# Pairing theorem on a three-site chain: limits and scaling

With equal site energies and hopping between two sublattices only, one-electron levels come in pairs $\alpha\pm x\beta$, and any surplus of sites on one sublattice forces non-bonding levels at $\alpha$. This page derives both statements, then varies bond asymmetry, same-sublattice hopping and temperature on the smallest chain with such a surplus.

## Model and conventions

Three orthonormal orbitals lie in a row, with one electron per orbital on average. Two model systems share this matrix: three dangling bonds in a row on a hydrogen-terminated silicon surface, and the $\pi$ system of the allyl radical. Electron repulsion is left out.

All sites have energy $\alpha$. The hopping elements are $\beta$ for sites 1–2, $r\beta$ for 2–3 and $s\beta$ for 1–3, with $\beta<0$, $t=-\beta$, $r>0$ and $s\ge 0$. The one-electron matrix is $h=\alpha+\beta M$,

$$M=\begin{pmatrix}0&1&s\\1&0&r\\s&r&0\end{pmatrix}.$$

An eigenvalue $x$ of $M$ gives the energy $\alpha+x\beta=\alpha-xt$, so positive $x$ is bonding. Sublattice A holds sites 1 and 3, and B holds site 2. The graph is bipartite when $s=0$.

**Dimensional analysis.** The site energy $\alpha$ sets the zero of energy. The remaining energies are the three hopping elements and $k_BT$, which leave three ratios: $r$, $s$ and $\tau=k_BT/t$. Levels are therefore $t$ times a function of $r$ and $s$. Charges and bond orders depend on $r$, $s$ and $\tau$.

## The theorem

**Pairs.** Take any bipartite graph with real hopping and equal site energies. Let $\Gamma$ be diagonal, with entries $\eta_i=+1$ on A and $-1$ on B. Each hop changes sublattice, so $\Gamma M\Gamma=-M$. If $Mv=xv$, then $M\Gamma v=-x\Gamma v$. Levels with $x\neq0$ thus pair as $\alpha+x\beta$ and $\alpha-x\beta$.

**Zero modes.** Let $N_A\ge N_B$, and let $B$ be the $N_A\times N_B$ block of $M$ that joins the sublattices. A vector $u$ on A alone is a zero mode if $B^Tu=0$. These are $N_B$ equations for $N_A$ unknowns, so at least $N_A-N_B$ independent zero modes live on the larger sublattice. The total number is $N_A+N_B-2\,\mathrm{rank}\,B$. For the chain at $s=0$ the rank is 1, which gives one zero mode.

**Charges and bond orders.** Define $G_{ij}=\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle$ for one spin and $p_{ij}=2G_{ij}$ for both. The charge $p_{ii}$ counts electrons. Take the thermal state at chemical potential $\mu=\alpha$. The particle-hole transformation $c_{i\sigma}\to\eta_i c^\dagger_{i\sigma}$ turns $\beta M_{ij}c^\dagger_{i\sigma}c_{j\sigma}$ into

$$-\beta M_{ij}c_{i\sigma}c^\dagger_{j\sigma}=\beta M_{ij}c^\dagger_{j\sigma}c_{i\sigma}.$$

Since $M$ is symmetric, the sum over $i,j$ is unchanged, and so is the thermal state. Hence

$$G_{ij}=\eta_i\eta_j(\delta_{ij}-G_{ji}).$$

$G$ is real and symmetric, so on one sublattice $G_{ij}=\delta_{ij}/2$. Every charge is 1, and same-sublattice bond orders vanish. As $T\to0$ each zero mode holds one electron on average. This average is part of the premise: half filling with an uneven occupation of several zero modes need not give unit charges.

**Wick contraction.** Because $\langle n_i\rangle=1$, the operator $n_i-1$ is $n_i$ normal ordered with respect to this state. For $i\ne j$, Wick's theorem leaves one contraction pattern per spin:

$$\langle(n_i-1)(n_j-1)\rangle=-2G_{ij}^2=-\tfrac12p_{ij}^2.$$

Density correlations between different sites of one sublattice therefore vanish as well.

## Bond asymmetry $r$, at $s=0$

The characteristic polynomial is $x^3-(1+r^2)x$. With $X=\sqrt{1+r^2}$ the levels are $x=\pm X,0$, and the zero mode is

$$u=\frac{1}{X}(r,0,-1).$$

Its weight on site 3 is $w_3=1/(1+r^2)$.

- **Small $r$:** $X\simeq1+r^2/2$ and $w_3\simeq1-r^2$. The zero mode sits on the weakly coupled site 3.
- **Large $r$:** $X\simeq r+1/(2r)$ and $w_3\simeq1/r^2$. It sits on site 1.
- **Crossover:** the leading forms $X=1$ and $X=r$ meet at $r=1$, where $w_3=1/2$. Nearby, $w_3\simeq\tfrac12+\tfrac12(1-r)$.

For an assumed $r=$ 0.9, $w_3=$ 0.552. The asymmetry moves the orbital but leaves its energy at $\alpha$.

## Same-sublattice hopping $s$, at $r=1$

The combination $(1,0,-1)/\sqrt2$ has $x=-s$. The symmetric combination of sites 1 and 3 mixes with site 2 through

$$\begin{pmatrix}s&\sqrt2\\\sqrt2&0\end{pmatrix},\qquad x_\pm=\frac{s\pm\sqrt{s^2+8}}2.$$

The weight of site 2 in the $x_+$ orbital is

$$w_+=\tfrac12\left(1-\frac{s}{\sqrt{s^2+8}}\right).$$

Now take the three-electron ground state.

**Small $s$.** The levels are $x_\pm\simeq\pm\sqrt2+s/2$ and $-s$, so pairing fails at first order. For $s<1$ two electrons fill $x_+$ and one occupies $-s$, which gives

$$p_{22}=2w_+=1-\frac{s}{\sqrt{s^2+8}}\simeq1-\frac{s}{2\sqrt2},$$

$$p_{13}=\tfrac12-w_+=\frac{s}{2\sqrt{s^2+8}}\simeq\frac{s}{4\sqrt2}.$$

**Large $s$.** Sites 1 and 3 form a dimer with $x_+\simeq s+2/s$ and $x=-s$. The third level, $x_-\simeq-2/s$, belongs mainly to site 2. For $s>1$ it holds the single electron, and

$$p_{22}=1+w_+\simeq1+\frac{2}{s^2}.$$

**Crossover.** The levels $-s$ and $x_-$ cross when $3s=\sqrt{s^2+8}$, that is at $s=1$. There $p_{22}$ jumps from $2/3$ to $4/3$.

The crossing of the levels $-s$ and $x_-$ is shown by plotting the three eigenvalues $x$ against $s$ at fixed $r=1$; the energy is $\alpha-xt$, so the top curve is the lowest level. At $s=0$ the outer two lie symmetrically about the zero mode, and this pairing is lost as $s$ grows. The single electron occupies the middle level, which is $-s$ to the left of the crossing and $x_-$ to the right.

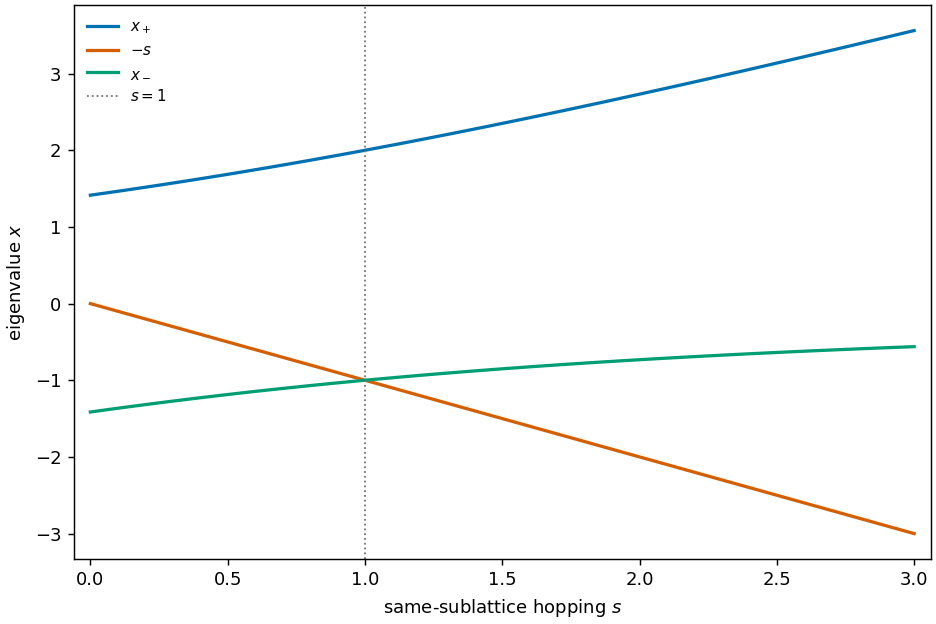

## Temperature $\tau$, at $s=0$ and $\mu=\alpha$

The Fermi function gives $p=2(1+e^{-M/\tau})^{-1}=1+\tanh(M/2\tau)$. Since $M^3=X^2M$, any odd function of $M$ is a multiple of $M$, and

$$p_{12}=\frac{1}{X}\tanh\frac{X}{2\tau},\qquad p_{23}=r\,p_{12}.$$

- **Small $\tau$:** $p_{12}\simeq\frac1X\left(1-2e^{-X/\tau}\right)$. The correction is activated, with energy $Xt$.
- **Large $\tau$:** $p_{12}\simeq\frac1{2\tau}\left(1-\frac{X^2}{12\tau^2}\right)$.
- **Crossover:** the leading forms meet at $\tau^*=X/2$, or $k_BT^*=Xt/2$.

The charges stay at 1 throughout, since the particle-hole argument holds at every $\tau$.

## Numbers for the two models

Both columns use $r=1$ and $T=$ 300 K. The hopping strengths $t$ and the value $s=$ 0.05 in the level-shift row are assumed. The other rows use $s=0$.

| Quantity | Dangling-bond row | Allyl $\pi$ system |
|---|---|---|
| assumed $t$ (eV) | 0.1 | 2.5 |
| non-bonding to antibonding spacing $\sqrt2\,t$ (eV) | 0.141 | 3.54 |
| shift $st$ of the non-bonding level (meV) | 5 | 125 |
| $\tau$ | 0.259 | 0.0103 |
| bond order $p_{12}$ | 0.701 | 0.707 |
| relative loss of $p_{12}$ from its $T\to0$ value | 0.00838 | 8.07 × 10⁻⁶⁰ |
| crossover temperature $T^*$ (K) | 821 | 2.05 × 10⁴ |

Both models lie below their crossover temperature. In both, the non-bonding orbital at $s=0$ is $(1,0,-1)/\sqrt2$: half its weight is on each end site and none is in the middle.

With the assumed $s$, the three-electron ground state has $p_{22}=$ 0.982 and $p_{13}=$ 0.00884. These two values are independent of $t$, as the dimensional analysis requires, while the level shift scales with $t$.